A hydrogen atom in a strong static field can hold its electron even when the electron has enough energy to leave over the saddle, the lowest pass in the potential. That is true of all three computed $n=5$ states below. Each outline encloses the space open to classical motion near the nucleus; $n_1$ and $n_2$ count the quanta in two independent motions, and only the second leads out. What should be calculated next to learn what holds the electron back?

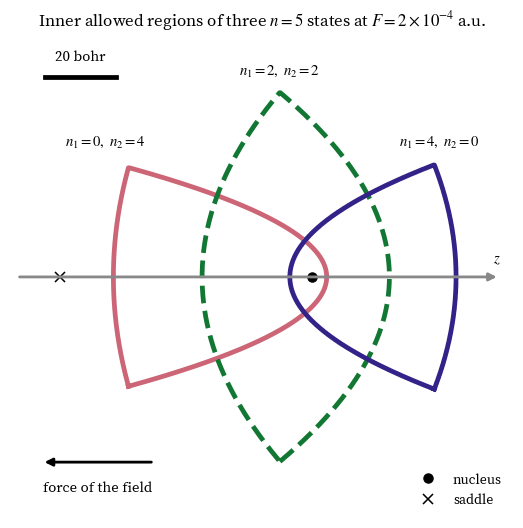

Start with the forbidden gap on the axis, to the left of each outline. At distance $d$ from the nucleus, the escape motion turns round where

$$Fd^2-|E|d+Z_2=0.$$

Here $F$ is the field, $E$ the energy and $Z_2$ the escape motion's fixed share of the nuclear charge, all in atomic units. The two roots are the edges of the gap, and they add up to $|E|/F$. For the blue state this sum is 73 bohr. Its outline ends about 6 bohr left of the nucleus, so the gap ends near 67 and is about 61 bohr wide. For the salmon state the sum is 135 bohr. Measure its left edge with the scale bar, and the same subtraction gives a gap less than half as wide.

**Option 1: raise the field on the salmon state.** This is best for finding where a barrier disappears. Increase $F$ in small steps, recomputing $E$ and $Z_2$ each time, until the two roots merge at $E^2=4FZ_2$. The narrowest gap makes this the natural candidate.

**Option 2: change the centre for the blue state.** This is best for testing whether the independence of the two motions protects the electron. The blue outline stays far from the saddle but encloses the nucleus, so even a very short-range extra potential there can disturb it. One trial, with $0.3\,e^{-r}/r$ added, raised the decay rate about 1700-fold. That repulsive core represents no real atom, but it does mix the motions. Next, replace 0.3 by 0.01, 0.02 and 0.04. If weak mixing opens the leak, each doubling should roughly quadruple the *added* rate.

**Option 3: add a weak magnetic field along $z$ for the dashed state.** This is best for testing mixing away from the nucleus. The extra energy grows as the square of the distance from the axis, so compare how far the three outlines reach above and below it. This disturbance also ties the two motions together, but it vanishes at the nucleus, where the core of option 2 is strongest.

**Order of work.** Run option 2 first: it tests the cause of the protection directly, and the quadrupling gives a clear pass or fail. If it passes, option 3 asks whether mixing elsewhere also opens a leak. Choose option 1 first if the aim is instead to predict the field at which pure hydrogen loses its first barrier among these three states.